# Spin-flip doublets of a t₂g³ centre: scaling, limits and crossovers

## Model

Take a model gate oxide containing an octahedral Cr³⁺ (3d³) defect. Let $\Delta=10Dq$, let $B,C>0$ be Racah parameters, and neglect spin–orbit coupling. Energies are measured from ⁴A₂. In this model ⁴T₂ lies at $\Delta$.

Within t₂g³ the exchange integral is $J=3B+C$. Measure energies here from three times the interorbital repulsion.

- The three determinants with singly occupied orbitals and one reversed spin have every matrix element equal to $-J$. The eigenvalues are $-3J$ (⁴A₂) and $0,0$ (²E).
- Two determinants with one doubly occupied orbital and the same unpaired orbital have diagonal energy $J$ and pair-transfer coupling $J$. They give $0$ (²T₁) and $2J$ (²T₂).

The unmixed gaps are therefore $3J=9B+3C$ for ²E and ²T₁, and $5J=15B+5C$ for ²T₂.

## Dimensional analysis

With $x=\Delta/B$ and $c=C/B$, $E(^2E)=B\,f(x,c)$. Here $f$ is the lowest eigenvalue of the Tanabe–Sugano matrix, in the basis t₂³, t₂²(¹A₁)e, t₂²(¹E)e, e³:

$$
\begin{pmatrix}
9+3c&-6\sqrt2&-3\sqrt2&0\\
-6\sqrt2&23+6c+x&10&\sqrt3(2+c)\\
-3\sqrt2&10&14+3c+x&2\sqrt3\\
0&\sqrt3(2+c)&2\sqrt3&7+4c+3x
\end{pmatrix}
$$

## Limits

**Large Δ.** Put $D_1=\Delta+14B+3C$ and $D_2=\Delta+5B$. Through third order in the off-diagonal elements,

$$E\simeq 9B+3C-\frac{72B^2}{D_1}-\frac{18B^2}{D_2}+\frac{720B^3}{D_1D_2}.$$

Expansion in $1/x$ gives

$$f=9+3c-\frac{90}{x}+\frac{72(14+3c)+18\cdot5+72\cdot10}{x^2}+\dots$$

For small $C$, the slope $\partial E/\partial C$ is thus $3+216/x^2$ to this order.

**Small Δ, or large B.** At $x=0$ the roots are $4+3c$, $9+3c$ and $20+5c\pm\sqrt{193+8c+4c^2}$; the first is lowest. Its eigenvector $(3\sqrt2,2,1,-2\sqrt3)/\sqrt{35}$ has mean e occupation $(4+1+3\cdot12)/35$, so

$$E\simeq4B+3C+\tfrac{41}{35}\Delta.$$

**Small B.** The coupling $\sqrt3C$ survives at $B=0$, so the block containing it must be inverted before expanding:

$$E\simeq3C+9B-\frac{18B^2}{\Delta}\left[1+\frac{4(3\Delta+C)}{3\Delta+10C}\right].$$

The bracket falls from 5 at $C\ll\Delta$ to $7/5$ at $C\gg\Delta$, and is halfway at $\Delta=10C/3$. For **large C**, with $B\ll\Delta\ll C$, it becomes $7/5+27\Delta/(25C)$.

## Crossing with ⁴T₂

The matrix is linear in $x$, so $f$ is concave. Since $f-x$ is positive at zero and negative at large $x$, it vanishes once. The variational bound $f\le9+3c$ places this crossing at or below $\Delta=9B+3C$.

| $C/B$ | Crossing $Dq/B$ |
|---|---|
| 4 | 1.92 |
| 9/2 | 2.07 |
| 5 | 2.23 |

Now let ⁴T₂ relax by $\lambda$, while ²E keeps the ground-state geometry. The condition becomes $f=x-\lambda/B$, which moves the crossing to larger $x$. Assume equal harmonic force constants, a constant transition moment and emission from the lowest relaxed level at zero temperature. Above the shifted crossing, ²E emits a zero-phonon line; below it, ⁴T₂ emits a vibronic progression.

## Numbers for the model oxide

Assumed parameters are $B=$ 80 meV, $C=$ 400 meV, $\Delta=$ 2000 meV and $\lambda=$ 150 meV.

| Approximation to $E(^2E)$ | Energy (meV) |
|---|---|
| Diagonal | 1920 |
| Second order | 1765 |
| Third order | 1801 |
| Diagonalised | 1793 |

Relaxed ⁴T₂ lies at 1850 meV, above ²E. The shifted crossing is at $Dq/B=$ 2.43, below the model's 2.50, so this model centre is a line emitter.

The shift of the crossing by relaxation, from $f=x$ to $f=x-\lambda/B$, is shown here as level energies against $\Delta$, with $B=$ 80 meV, $C=$ 400 meV and $\lambda=$ 150 meV held fixed. The ²E level is nearly flat while ⁴T₂ rises with unit slope, so lowering ⁴T₂ by $\lambda$ moves the crossing from $\Delta=$ 1786 meV to 1941 meV. To the right of the shifted crossing, ²E lies below relaxed ⁴T₂.

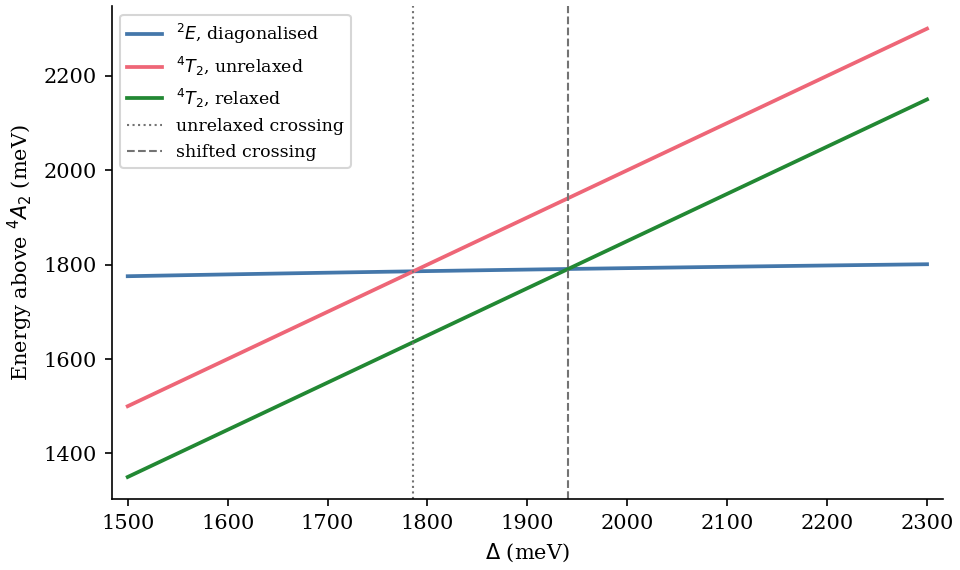

